CUMULANT EXPANSION OF THE CHARACTERISTIC FUNCTION

1. Premises and conventions

Let x be a real random variable, continuous or discrete, and let ⟨…⟩ be the average over its probability distribution. I define the characteristic function φ of a real wavenumber k with a plus sign in the exponent and no prefactor, and beside it the generating function M of a complex variable z:

φ(k) = ⟨exp(ikx)⟩,   M(z) = ⟨exp(zx)⟩,   φ(k) = M(ik).

Thus φ is the Fourier transform of the distribution, and normalisation gives φ(0) = M(0) = 1. The moments are mₙ = ⟨xⁿ⟩ and the central moments are μₙ = ⟨(x − m₁)ⁿ⟩. My premise on the distribution is that there is an s₀ > 0 with

⟨exp(s₀|x|)⟩ < ∞.   (1)

2. Existence and convergence of the series

Since |exp(zx)| = exp(x Re z), premise (1) bounds the integrand of M by an integrable function throughout the strip |Re z| < s₀. The integrand is analytic in z, so M is analytic in that strip, which contains the whole imaginary axis z = ik. For |z| < s₀ every partial sum of the exponential series is bounded in modulus by exp(s₀|x|). Dominated convergence then lets me average term by term:

M(z) = Σₙ mₙzⁿ/n!,   n = 0, 1, 2, …   (2)

Because M(0) = 1 and M is continuous, M has no zero in some disc about the origin. Let ρ, which may be infinite, be the radius of the largest open disc about the origin into which M continues analytically without a zero. In that disc M′/M is analytic. Its integral from 0 to z is independent of the path and defines an analytic function K with

exp K(z) = M(z),   K(0) = 0.

The condition K(0) = 0 fixes the branch of the logarithm. I define the cumulant Cₙ as the nth derivative of K at z = 0. The cumulants are real, because M is real and positive on the real axis near the origin, and Cₙ has the dimension of xⁿ.

By Taylor's theorem for analytic functions, the Taylor series of K converges to K in the whole disc. The overlap of the disc and the strip is connected, so by the identity theorem the continued M agrees there with the average that defined it. Setting z = ik gives the cumulant expansion

ln φ(k) = Σₙ Cₙ(ik)ⁿ/n!,   n = 1, 2, …,   |k| < ρ.   (3)

The radius of convergence is ρ itself. If the series converged in a larger disc, the exponential of its sum would continue M into that disc without a zero, against the definition of ρ. A zero of M therefore limits the expansion as much as a singularity does. For x = ±b with equal probabilities and b > 0, M(z) = cosh bz is entire, yet its zeros at z = ±iπ/(2b) give ρ = π/(2b).

3. Cumulants in terms of moments

For real constants b and b₀, the generating function of bx + b₀ is exp(b₀z)M(bz), whose logarithm is b₀z + K(bz). Comparing powers of z, I get

C₁(bx + b₀) = bC₁(x) + b₀,
Cₙ(bx + b₀) = bⁿCₙ(x) for n ≥ 2.   (4)

A shift thus changes C₁ and leaves all higher cumulants as they are.

Differentiating M = exp K gives M′ = K′M. I differentiate this n − 1 more times with the product rule and set z = 0:

mₙ = Σⱼ [(n − 1)!/((j − 1)!(n − j)!)] Cⱼ mₙ₋ⱼ,   j = 1, …, n.   (5)

The term j = n is Cₙ itself, so (5) yields each cumulant from the moments and the lower cumulants. For n = 1 it gives C₁ = m₁. For the higher orders (4) allows me to use the centred variable x − m₁, whose first moment and first cumulant vanish. For n = 2, 3 and 4 the recursion then reads μ₂ = C₂, μ₃ = C₃ and μ₄ = 3C₂μ₂ + C₄. Hence

C₁ = ⟨x⟩,   C₂ = μ₂,   C₃ = μ₃,   C₄ = μ₄ − 3μ₂².   (6)

4. Additivity

Let x and x′ be independent, each obeying (1), and let s be the smaller of their two constants s₀. The average of a product of functions of independent variables factorises. With the triangle inequality this gives

⟨exp(s|x + x′|)⟩ ≤ ⟨exp(s|x|)⟩⟨exp(s|x′|)⟩ < ∞,

so the sum obeys (1) too. The same factorisation gives

⟨exp(z(x + x′))⟩ = ⟨exp(zx)⟩⟨exp(zx′)⟩.

Near the origin the sum of the two functions K is an analytic logarithm of this product, and it vanishes at z = 0. It is therefore the function K of x + x′, and the Taylor coefficients add. By induction and (4), for mutually independent variables xⱼ and real constants bⱼ,

Cₙ(Σⱼ bⱼxⱼ) = Σⱼ bⱼⁿCₙ(xⱼ)   for every n ≥ 1.   (7)

5. When the series ends

For a Gaussian of mean b and variance σ², I complete the square in the exponent:

zx − (x − b)²/(2σ²) = bz + σ²z²/2 − (x − b − σ²z)²/(2σ²).

For real z the last term gives a shifted Gaussian with the same normalisation. Hence K(z) = bz + σ²z²/2, and the identity theorem extends this to complex z. The cumulants are C₁ = b, C₂ = σ² and Cₙ = 0 for n ≥ 3.

Conversely, let (1) hold and let Cₙ = 0 for all n ≥ 3. Then φ(k) = exp(iC₁k − C₂k²/2) near k = 0. Both sides are analytic in a neighbourhood of the real k axis, so they agree for all real k. By the uniqueness theorem for Fourier transforms of probability distributions, the distribution is the Gaussian of mean C₁ and variance C₂. I count the case C₂ = 0, a single point, as a Gaussian of zero width.

It remains to exclude an end at a higher order. Suppose that K is a polynomial of degree N ≥ 3, with real leading coefficient ℓ ≠ 0. Then exp K is entire, and its Taylor series (2) converges for all z. For any real s, monotone convergence gives

⟨cosh sx⟩ = Σₙ m₂ₙs²ⁿ/(2n)! < ∞.

Since exp(|sx|) ≤ 2 cosh sx, premise (1) holds for every s₀, and ⟨exp(zx)⟩ = exp K(z) in the whole plane. The modulus of an average cannot exceed the average of the modulus, so |M(z)| ≤ M(Re z), that is,

Re K(z) ≤ K(Re z).

I put z = t exp(iθ), divide by tᴺ and let t → ∞. The leading terms remain:

ℓ cos Nθ ≤ ℓ (cos θ)ᴺ   for every θ.   (8)

If ℓ > 0, I choose θ = 2π/N, and (8) demands 1 ≤ (cos θ)ᴺ. This is false, because for N ≥ 3 that angle lies strictly between 0 and π. If ℓ < 0, I choose θ = π/N. The left side of (8) is then positive and the right side negative, which is again a contradiction.

This proves Marcinkiewicz's theorem under premise (1): the series (3) ends only for a Gaussian, and then at n = 2 or earlier. Every other distribution obeying (1) has infinitely many nonzero cumulants. When I stop at n = 3 or n = 4 below, I am using a Taylor polynomial of ln φ with a remainder.

6. Amplitude and phase, and the argument 2k

The cumulants are real, and iⁿ is real for even n and imaginary for odd n. Writing ln φ = ln|φ| + i arg φ, with the phase continued from zero at k = 0, I split (3) into

ln|φ(k)| = −C₂k²/2 + C₄k⁴/24 − …,
arg φ(k) = C₁k − C₃k³/6 + …   (9)

Even cumulants set the amplitude and odd cumulants set the phase. If the distribution is symmetric about its mean, x − C₁ and C₁ − x have the same cumulants. By (4) every odd cumulant from C₃ on is then zero, and the phase is linear in k.

For the extended X-ray absorption fine structure (EXAFS), k is the photoelectron wavenumber. The wave travels to a neighbour at distance r and back, and so acquires the phase 2kr. My premise is the plane-wave, single-scattering signal of one shell of Nₛ identical neighbours with a normalised distance distribution P(r):

χ(k) = (NₛA(k)/k) Im[exp(iδ(k)) ∫ P(r)w(r) exp(2ikr) dr],
w(r) = exp(−2r/λ)/r².   (10)

The real scattering amplitude A(k) and the scattering phase δ(k) are taken as independent of r, and the mean free path λ as a constant. I also take P to vanish below some positive distance, so that 1/r² is bounded.

To turn the integral into a characteristic function I define

W = ∫ P(r)w(r) dr,   P_eff(r) = P(r)w(r)/W.

The effective distribution P_eff is nonnegative and normalised. It obeys (1) with s₀ = 2/λ, because the factor exp(2r/λ) cancels the exponential in w. The integral in (10) is W times its characteristic function at the argument 2k. The first four terms of (3) at this argument are

(2ik)C₁ = 2ikC₁,
(2ik)²C₂/2 = −2k²C₂,
(2ik)³C₃/6 = −(4/3)ik³C₃,
(2ik)⁴C₄/24 = (2/3)k⁴C₄.

I collect the real terms into an amplitude and the imaginary terms into a phase, and take the imaginary part in (10). For 0 < 2k < ρ,

χ(k) = (NₛA(k)W/k) exp(−2k²C₂ + (2/3)k⁴C₄ − …) × sin(δ(k) + 2kC₁ − (4/3)k³C₃ + …).   (11)

The next terms are −(4/45)k⁶C₆ in the exponent and +(4/15)k⁵C₅ in the phase. The cumulants and the radius ρ in (11) are those of P_eff.

To relate them to the cumulants Cₙ⁰ of P itself, I make one further simplification and replace ln w by its tangent at the mean distance R = C₁⁰. Then w is proportional to exp(−ηr), with η = 2/λ + 2/R. Let P obey (1), with both its s₀ and its radius of convergence larger than η, and let K⁰ be its function K. Multiplying P by exp(−ηr) shifts the argument of the generating function, and renormalising subtracts a constant from its logarithm:

K(z) = K⁰(z − η) − K⁰(−η).

Differentiating n times at z = 0 and expanding in η, I find for this weight

Cₙ = Cₙ⁰ − ηCₙ₊₁⁰ + (η²/2)Cₙ₊₂⁰ − …

In particular, the distance in the phase of (11) is C₁ = R − ηC₂⁰ + …

7. A bond whose cumulants have a closed form

I model a bond by one coordinate, its elongation y, which ranges over the real line in the potential

U(y) = (κ/γ²)[exp(−γy) + γy − 1] = κy²/2 − κγy³/6 + …   (12)

Here κ > 0 is the stiffness and γ > 0 sets the asymmetry, with compression costing more energy than an equal extension. I assume classical statistics at temperature T, so the probability density is proportional to exp(−U/(k_BT)), where k_B is Boltzmann's constant. With the dimensionless parameter

ν = κ/(γ²k_BT),

the density is proportional to exp(−ν exp(−γy) − νγy).

I substitute t = ν exp(−γy). Then |dy| = dt/(γt) and exp(−νγy) = (t/ν)^ν, so the normalised density of t on the positive axis is t^(ν−1) exp(−t)/Γ(ν). Also exp(zy) = (ν/t)^(z/γ). Euler's integral for the gamma function now gives

M(z) = ν^(z/γ) Γ(ν − z/γ)/Γ(ν),   Re z < γν.   (13)

This is finite for real z on both sides of the origin, so (1) holds. The gamma function has no zeros, and the pole of (13) nearest the origin is at z = γν. Hence ρ = γν.

I write cₙ for the cumulants of this bond, and ψ = Γ′/Γ for the digamma function. Differentiating ln M gives c₁ and, for n ≥ 2, the polygamma functions ψ⁽ⁿ⁻¹⁾, for which I use their standard series:

c₁ = (ln ν − ψ(ν))/γ,
cₙ = (−1)ⁿψ⁽ⁿ⁻¹⁾(ν)/γⁿ = (n − 1)! Sₙ/γⁿ,
Sₙ = Σⱼ (ν + j)⁻ⁿ,   j = 0, 1, 2, …   (14)

Every cₙ with n ≥ 2 is positive, so this series does not end. Comparing the sums term by term gives Sₙ₊₂ < Sₙ/ν². Since cₙ/n! = Sₙ/(nγⁿ), it follows that

cₙ₊₂/(n + 2)! < (cₙ/n!)/ρ²   for n ≥ 2.   (15)

The terms of Sₙ decrease with j, so comparison with an integral places Sₙ between ν¹⁻ⁿ/(n − 1) and ν¹⁻ⁿ/(n − 1) + ν⁻ⁿ. The ratio of these bounds tends to 1 as ν → ∞. In that limit, which is T → 0 at fixed κ and γ within the classical model,

cₙ ∼ (n − 2)! γⁿ⁻² (k_BT/κ)ⁿ⁻¹.   (16)

Thus c₂ starts in proportion to T, c₃ to T² and c₄ to T³.

8. The (222) reflection of the diamond structure

Let a be the edge of the cubic cell. I put the origin at the midpoint of a bond, which is a centre of inversion. The atoms then lie on two face-centred cubic lattices displaced by +τ and −τ, with τ = (a/8)(1, 1, 1), and the bond length is d = √3 a/4.

My premises are kinematic scattering, a scattering density made up entirely of rigid spherical atoms of real amplitude f, and thermal displacements whose distribution has the symmetry of the crystal. The structure factor F is the Fourier transform, with the factor exp(iQ·r), of the mean density of one cubic cell. The scattering vector is Q = (2π/a)(h₁, h₂, h₃). For indices that are all even or all odd, the four atoms of each face-centred lattice scatter in phase.

Let u be the displacement of an atom of the lattice at +τ. Averaging multiplies its amplitude by

D(Q) = ⟨exp(iQ·u)⟩ = |D| exp(iΦ).

This is the characteristic function of the component of u along Q, at the argument |Q|. I require that component to obey (1), with |Q| inside its radius of convergence. By inversion, the displacement on the other lattice is distributed as −u, and its factor is the complex conjugate D*. Since Q·τ = π(h₁ + h₂ + h₃)/4,

F = 4f[D exp(iQ·τ) + D* exp(−iQ·τ)] = 8f|D| cos(π(h₁ + h₂ + h₃)/4 + Φ).

For (222) the geometric phase is 3π/2, and cos(3π/2 + Φ) = sin Φ, so

F₂₂₂ = 8f|D| sin Φ.   (17)

The site has tetrahedral symmetry. Its twofold rotations about the cube axes each reverse two components of u. A monomial in u₁, u₂, u₃ therefore averages to zero unless its three exponents are all even or all odd. This removes the mean of u, the mixed second moments and every third moment except ⟨u₁u₂u₃⟩. The threefold rotations make the three mean squares equal. By (6), the first three cumulants of Q·u are 0, Q²⟨u₁²⟩ and 6Q₁Q₂Q₃⟨u₁u₂u₃⟩, and (9) becomes

ln|D| = −Q²⟨u₁²⟩/2 + …,
Φ = −Q₁Q₂Q₃⟨u₁u₂u₃⟩ + …   (18)

For atoms at rest, and for Gaussian displacements of any width, Φ vanishes and so does F₂₂₂. Symmetry permits a nonzero ⟨u₁u₂u₃⟩, however, and it is in this sense that the reflection is quasi-forbidden. Under my premises its amplitude comes from the odd cumulants of order three and higher.

9. From four bonds to the structure factor

The unit vectors pointing from the four neighbours to the atom at +τ are

e₁ = (1, 1, 1)/√3,   e₂ = (1, −1, −1)/√3,
e₃ = (−1, 1, −1)/√3,   e₄ = (−1, −1, 1)/√3.

Adding components gives Σⱼ eⱼ = 0 and Σⱼ eⱼ(eⱼ·u) = (4/3)u. To first order, a displacement u lengthens bond j by eⱼ·u.

I define the model of the displacement as follows. The four bonds have independent elongations yⱼ, each distributed as in section 7, and u is the vector that minimises Σⱼ (yⱼ − eⱼ·u)². Setting the gradient to zero gives (4/3)u = Σⱼ eⱼyⱼ, or

u = (3/4) Σⱼ eⱼyⱼ.   (19)

The tetrahedral operations permute the eⱼ, and the yⱼ are identically distributed, so this u has the required site symmetry.

For Q = (4π/a)(1, 1, 1) the scalar products are Q·e₁ = 4√3 π/a and Q·eⱼ = −4π/(√3 a) for j = 2, 3, 4. Hence

Q·u = p(3y₁ − y₂ − y₃ − y₄),   p = √3 π/a.

This is a sum of independent variables. By (7) its nth cumulant is Gₙpⁿcₙ, with Gₙ = 3ⁿ + 3(−1)ⁿ. For n = 1 to 5 the ratios Gₙ/n! are 0, 6, 4, 7/2 and 2, so the mean elongation c₁ drops out. For 3p < ρ, equation (3) gives

ln|D| = −6c₂p² + (7/2)c₄p⁴ − …,
Φ = −4c₃p³ + 2c₅p⁵ − …   (20)

Comparison with (18) identifies ⟨u₁²⟩ = (3/4)c₂ and ⟨u₁u₂u₃⟩ = (3√3/16)c₃.

I can bound the remainders in (20). For even n the ratio Gₙ₊₂/Gₙ is below 9. For odd n ≥ 3 it equals 9 + 24/(3ⁿ − 3), which is at most 10. Together with (15), this makes each term of either series smaller in modulus than 10p²/ρ² times the one before it. The signs alternate, because the cₙ are positive. If 10p² < ρ², Leibniz's criterion for alternating series applies, and each truncation error is smaller than the first omitted term.

As T → 0 at fixed κ, γ and a, equation (16) shows that |D| tends to 1 and that c₅/c₃ tends to zero. Equations (17) and (20) then give

F₂₂₂/(8f) ∼ −4γp³(k_BT/κ)².   (21)

In this limit of the classical model the amplitude goes as T² and the intensity as T⁴.

The model also has a closed form against which to compare the series. By independence, D is the product of (13) at z = 3ip and three factors of (13) at z = −ip. The powers of ν cancel, leaving

D = Γ(ν − 3ip/γ) Γ(ν + ip/γ)³/Γ(ν)⁴.   (22)

10. Numerical illustration: Ge (222)

I take T = 293 K and an assumed cell edge a = 5.7 Å, which I hold fixed. I set the two bond parameters from compiled values for Ge: the bulk modulus B = 75.8 GPa (Toher 2017) and the linear expansion coefficient α = 5.7 ppm/K at that temperature (Kaye and Laby). All results below belong to the model defined by (12), (19) and this assumed cell edge.

I fix κ by letting the static bond energy carry the whole bulk modulus. A uniform linear strain ε lengthens each of the 16 bonds of the cell by εd. To second order this costs 16κ(εd)²/2 = (3/2)κa²ε². The volume strain is 3ε, so the elastic energy of the cell is (9/2)Ba³ε². Equating the two gives

κ = 3Ba = 8.09 eV/Å²,

and the bond length is d = 2.47 Å.

I fix γ by requiring dc₁/dT = αd. At fixed κ and γ, dν/dT = −ν/T, so (14) gives dc₁/dT = (νψ′(ν) − 1)/(γT). Eliminating γ through the definition of ν turns the requirement into

√ν (νψ′(ν) − 1) = αdT √(κ/(k_BT)) = 0.0738.

Solving numerically, I find ν = 46.6. It follows that γ = 2.62 Å⁻¹ and that the radius of convergence is ρ = 122 Å⁻¹. The cumulants (14) of one bond are

c₁ = 0.00411 Å,
c₂ = 0.00315 Å²,
c₃ = 2.61 × 10⁻⁵ Å³,
c₄ = 4.32 × 10⁻⁷ Å⁴,
c₅ = 1.07 × 10⁻⁸ Å⁵.

For the atom they give ⟨u₁²⟩ = 0.00237 Å² and ⟨u₁u₂u₃⟩ = 8.48 × 10⁻⁶ Å³.

The wavenumber k runs past the radius of convergence in the figure, where I compare ln|φ(k)| of one bond from the closed form (13) with the series (9) stopped at n = 2, 4 and 16, at fixed T = 293 K, ν = 46.6 and γ = 2.62 Å⁻¹. Below ρ the higher orders follow the closed form more closely, but beyond ρ the series diverges, and the sum through n = 16 soon departs furthest. The largest argument that the (222) reflection requires, 3p = 2.86 Å⁻¹, lies far inside the radius.

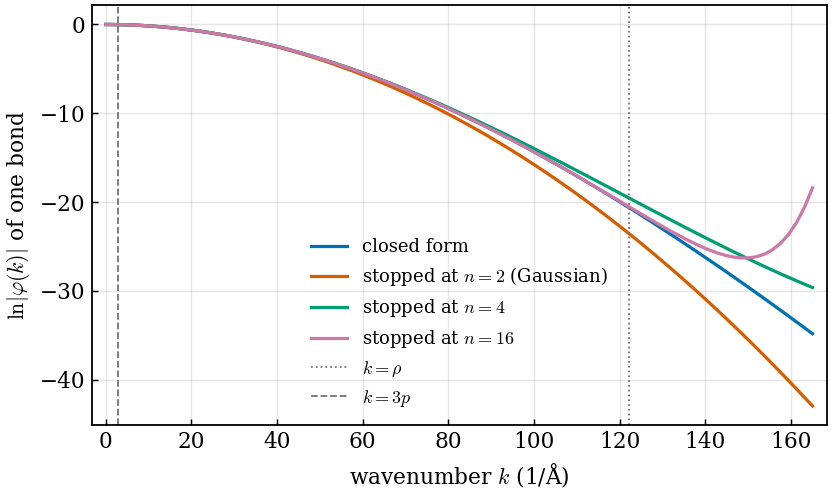

The reflection has p = 0.955 Å⁻¹, so 10p²/ρ² = 6.11 × 10⁻⁴. This is below 1, and both the convergence condition and the remainder bound hold. Keeping the cumulants through n = 4 in (20), I obtain

ln|D| = −0.017248, with a truncation error below G₆c₆p⁶/6! = 2.7 × 10⁻¹⁰,
Φ = −9.0830 × 10⁻⁵ rad, with a truncation error below 2c₅p⁵ = 1.7 × 10⁻⁸ rad.

The amplitude factor is |D| = 0.9829. Inserting amplitude and phase in (17), and carrying extra digits to compare the evaluations, I have

series stopped at n = 2 (Gaussian):   F₂₂₂/(8f) = 0,
series stopped at n = 4:   F₂₂₂/(8f) = −8.9276 × 10⁻⁵,
closed form (22):   F₂₂₂/(8f) = −8.9260 × 10⁻⁵.

The last two differ by a fraction 1.9 × 10⁻⁴ of the closed-form value. The sign is negative with the origin at the bond centre, in agreement with (21). The model's (222) intensity, relative to that of eight atoms at rest scattering in phase at the same Q, is |F₂₂₂/(8f)|² = 7.97 × 10⁻⁹.